## How the acceptor level responds to temperature, density and permittivity

An ionised boron acceptor in silicon attracts a cloud of positive charge. The cloud raises the energy of a hole bound to the acceptor relative to a free hole far away, so the binding energy $E_A$ shrinks to $E_A-\Delta E$. On an electron energy diagram the acceptor level moves down towards the valence band edge.

**Question.** Boron-doped silicon holds 10¹⁸ cm$^{-3}$ acceptors at 300 K. In which direction, and by what factor, does $\Delta E$ change if

1. the crystal is cooled to 50 K with every acceptor kept ionised,
2. the acceptor density is reduced to 10¹⁷ cm$^{-3}$,
3. the host is replaced by a model host with an assumed relative permittivity of 16,
4. the crystal is cooled to 50 K and holes are allowed to freeze out?

### The model and its result

Here $e>0$, $\varepsilon=\varepsilon_r\varepsilon_0$, and the potential vanishes far from the acceptor. Let $N$ be the density of ionised acceptors. Without compensation it equals the density of free holes. Two lengths follow:

$$R=\left(\frac{3}{4\pi N}\right)^{1/3},\qquad L=\left(\frac{\varepsilon k_BT}{e^2N}\right)^{1/2}.$$

The sphere of radius $R$ contains on average one hole. The length $L$ belongs to holes that obey Boltzmann statistics.

The cloud has two parts. In a core $r<a$ there is no second ionised acceptor and the holes keep their mean density, so the net charge density is $+eN$. Outside the core the other acceptors form a uniform background and the holes respond linearly to the potential $\phi$, so the net charge density is $-\varepsilon\phi/L^2$. The potential, its slope and the net charge density are taken to be continuous at $r=a$.

Write $\phi=-(e/4\pi\varepsilon)\,v(r)$. Poisson's equation then gives

$$v=\frac1r-c+\frac{r^2}{2R^3}\quad(r<a),\qquad v=\frac{3L^2}{R^3}\,\frac ar\,e^{-(r-a)/L}\quad(r>a).$$

The amplitude of the tail comes from continuity of the charge density, $v(a)/L^2=3/R^3$. The constant $c$ is the cloud's contribution at the centre. If the bound orbit is small enough for the cloud potential to be replaced by its central value, $\Delta E=e^2c/(4\pi\varepsilon)$.

Equal slopes at $a$ require

$$1-\frac{a^3}{R^3}=\frac{3L^2a+3La^2}{R^3}\quad\Longrightarrow\quad (a+L)^3=R^3+L^3 .$$

Equal potentials then give

$$c=\frac1a+\frac{a^2}{2R^3}-\frac{3L^2}{R^3}=\frac{3}{2R^3}\left[(a+L)^2-L^2\right].$$

With $x=L/R$ the level lowering is

$$\Delta E=U f(x),\qquad U=\frac{3e^2}{8\pi\varepsilon R},\qquad f(x)=(1+x^3)^{2/3}-x^2 .$$

For $x\gg1$, $f\to 2/(3x)$ and the Debye form $\Delta E=e^2/(4\pi\varepsilon L)$ results. For $x\ll1$, $f\to1$ and the core fills the sphere of radius $R$. This is the ion-sphere limit, $\Delta E=U=\kappa e^2N^{1/3}/(4\pi\varepsilon)$, with $\kappa=\tfrac32(4\pi/3)^{1/3}=$ 2.42.

### Response exponents

Let $u=(1+x^3)^{1/3}$, so that $f=u^2-x^2$. The logarithmic slope of $f$ defines

$$s=-\frac{d\ln f}{d\ln x}=\frac{2x^2}{u(u+x)} .$$

Because $0<x<u$, $s$ lies between 0 and 1. In terms of $q=x/u$ it reads $s=2q^2/(1+q)$. Since $q$ rises with $x$ and $s$ rises with $q$, $s$ rises with $x$.

The definitions of $L$ and $R$ give $x\propto(\varepsilon T)^{1/2}N^{-1/6}$, while $U\propto N^{1/3}/\varepsilon$. Varying one quantity at a time therefore yields

$$\frac{\partial\ln\Delta E}{\partial\ln T}=-\frac s2,\qquad
\frac{\partial\ln\Delta E}{\partial\ln N}=\frac13+\frac s6,\qquad
\frac{\partial\ln\Delta E}{\partial\ln\varepsilon}=-1-\frac s2 .$$

These three signs hold for every $x>0$.

### The starting point

The static relative permittivity of silicon is 11.7 (300 K; compiled value, Ioffe Institute). The same value is assumed at 50 K. With all acceptors ionised at 300 K, $R=$ 6.20 nm and $L=$ 4.09 nm, so $x=$ 0.659 and the core radius is $a=$ 2.66 nm. The ion-sphere value is $U=$ 29.8 meV, and $f=$ 0.748 reduces it to $\Delta E=$ 22.3 meV. The slope parameter is $s=$ 0.457.

### Prediction by reasoning

**Change 1: cooling at fixed ionised density.** Cooling shortens $L$ and leaves $R$ and $U$ alone. The cloud contracts and $\Delta E$ rises. The Debye form alone would give a factor $(T_0/T_1)^{1/2}=$ 2.45, where $T_0$ and $T_1$ are the initial and final temperatures. The core prevents this: since $f<1$, the lowering stays below $U$, and the factor stays below $1/f(x)=$ 1.34.

**Change 2: lower density.** Fewer charges make both lengths longer, so $\Delta E$ falls. The exponent starts at $1/3+s/6=$ 0.410. It grows on the way, because $x$ and hence $s$ increase as $N$ falls, but it remains below $1/2$. The lowering is therefore divided by a number between 2.57 and 3.16.

**Change 3: higher permittivity.** Two effects act in the same direction. The Coulomb energy of a given cloud falls as $1/\varepsilon$, and the cloud expands because $L$ grows. The exponent starts at $-(1+s/2)$ and moves towards $-3/2$. The lowering is multiplied by a number between 0.625 and 0.681.

**Change 4: cooling with freeze-out.** Now two effects compete. The lower temperature contracts the cloud, but the loss of free holes and ionised acceptors dilutes it. Let $D$ be the factor by which the ionised density drops. Integrating the exponents with $0<s<1$ gives

$$\ln\frac{\Delta E(T_1)}{\Delta E(T_0)}<\frac12\ln\frac{T_0}{T_1}-\frac13\ln D .$$

The sign is reversed, and $\Delta E$ falls, whenever $D>(T_0/T_1)^{3/2}=$ 14.7.

To estimate $D$, let $N_A$ be the total acceptor density and $n$ the ionised part, which replaces $N$ in $R$ and $L$. Neutral acceptors are taken not to screen. Mass action with the lowered binding energy reads

$$\frac{n^2}{N_A-n}=\frac{N_v}{g}\exp\left[-\frac{E_A-\Delta E(n)}{k_BT}\right],\qquad
N_v=2\left(\frac{2\pi m_hk_BT}{h^2}\right)^{3/2}.$$

The model parameters are an assumed isolated binding energy $E_A=$ 45 meV, an assumed level degeneracy $g=$ 4 and an assumed density-of-states mass $m_h$ of 1 free-electron mass.

At 300 K the right-hand side is at least 1.10 × 10¹⁸ cm$^{-3}$, its value for $\Delta E=0$. For $n\le N_A/2$ the left-hand side is at most $N_A/2$, which is smaller. Hence more than half of the acceptors are ionised.

At 50 K an upper bound follows in two steps. Replacing $N_A-n$ by $N_A$ and $\Delta E(n)$ by the larger $U(N_A)$ gives $n<$ 1.11 × 10¹⁷ cm$^{-3}$. The ion-sphere energy at this density is 14.3 meV, which again bounds $\Delta E(n)$. Inserting it gives $n<$ 1.86 × 10¹⁶ cm$^{-3}$. Thus $D$ exceeds 26.9, which is above the threshold. Freeze-out wins, and the lowering decreases on cooling.

### Calculation

For the first three changes, insertion into $\Delta E=Uf(x)$ gives the following values. The factor is the new lowering divided by the starting value of 22.3 meV.

| Change | $x=L/R$ | $\Delta E$ (meV) | Factor |
|---|---|---|---|
| 1. Cooling, all acceptors ionised | 0.269 | 28.0 | 1.26 |
| 2. Lower acceptor density | 0.967 | 8.30 | 0.373 |
| 3. Higher permittivity | 0.771 | 15.1 | 0.676 |

Cooling raises the lowering but leaves it below the ion-sphere ceiling. The density change divides it by 2.68, within the predicted interval. The permittivity factor also lies between its two bounds.

Change 1 used Boltzmann statistics at a density that is 0.586 times $N_v$ at 50 K. For a parabolic band with the assumed mass, Fermi–Dirac statistics can be used instead:

$$N=N_vF_{1/2}(\eta),\qquad L^2=\frac{\varepsilon k_BT}{e^2N_vF_{-1/2}(\eta)},$$

where $F_j$ is normalised by $1/\Gamma(j+1)$ and $\eta$ is the hole chemical potential, measured from the band edge, divided by $k_BT$. Then $L$ changes from 1.67 nm to 1.83 nm and $\Delta E$ becomes 27.7 meV. The sign of the response is the same.

For change 4 the mass-action equation and $\Delta E(n)$ must be solved together, because a larger lowering ionises more acceptors and these in turn increase the lowering. Both temperatures are treated in this way:

| Temperature (K) | $n$ (cm$^{-3}$) | $x=L/R$ | $\Delta E$ (meV) | $E_A-\Delta E$ (meV) |
|---|---|---|---|---|
| 300 | 7.58 × 10¹⁷ | 0.690 | 19.9 | 25.1 |
| 50 | 5.60 × 10¹⁵ | 0.638 | 4.01 | 41.0 |

The ionised density drops by a factor of 135, and the lowering is multiplied by 0.202. The binding energy of the model acceptor therefore increases on cooling, whereas at fixed ionised density it decreases.

Cooling with every acceptor kept ionised is compared with cooling under freeze-out by plotting $\Delta E$ against temperature, for 10¹⁸ cm$^{-3}$ acceptors, a relative permittivity of 11.7 and Boltzmann statistics in both cases. At fixed ionised density the lowering rises steadily towards low temperature. With freeze-out it changes little just below 300 K and then falls steeply, so the two curves move far apart.

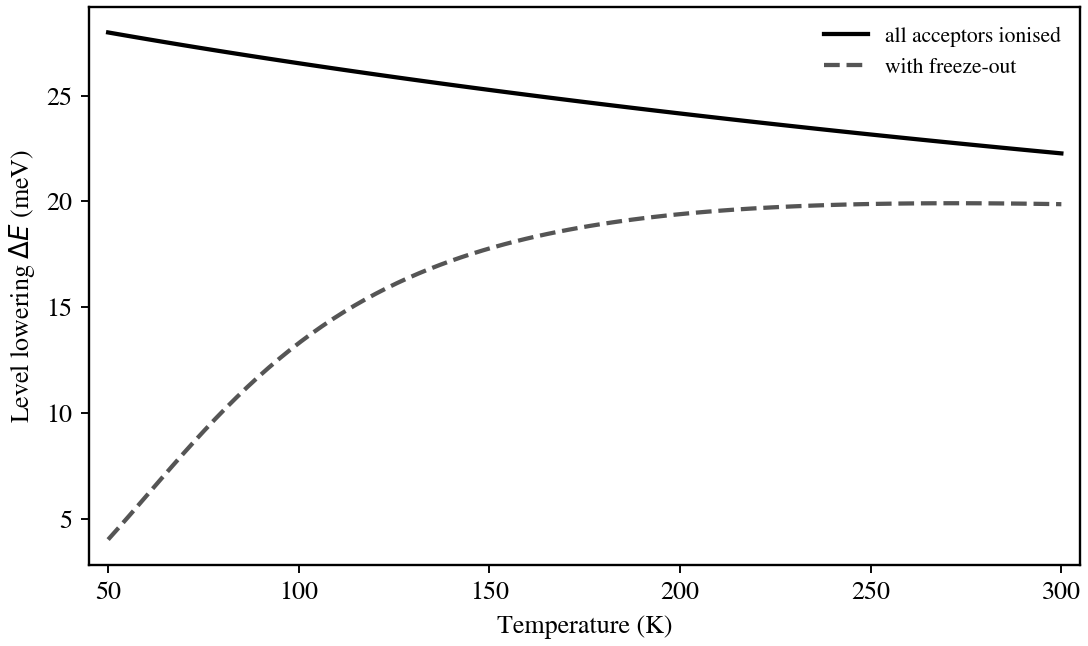

**Answer.** The lowering rises in change 1 and falls in changes 2, 3 and 4. The opposite signs of changes 1 and 4 show that the temperature response depends on what is held fixed: at constant $n$ the shorter screening length decides, while at constant $N_A$ the loss of ionised acceptors decides in this model.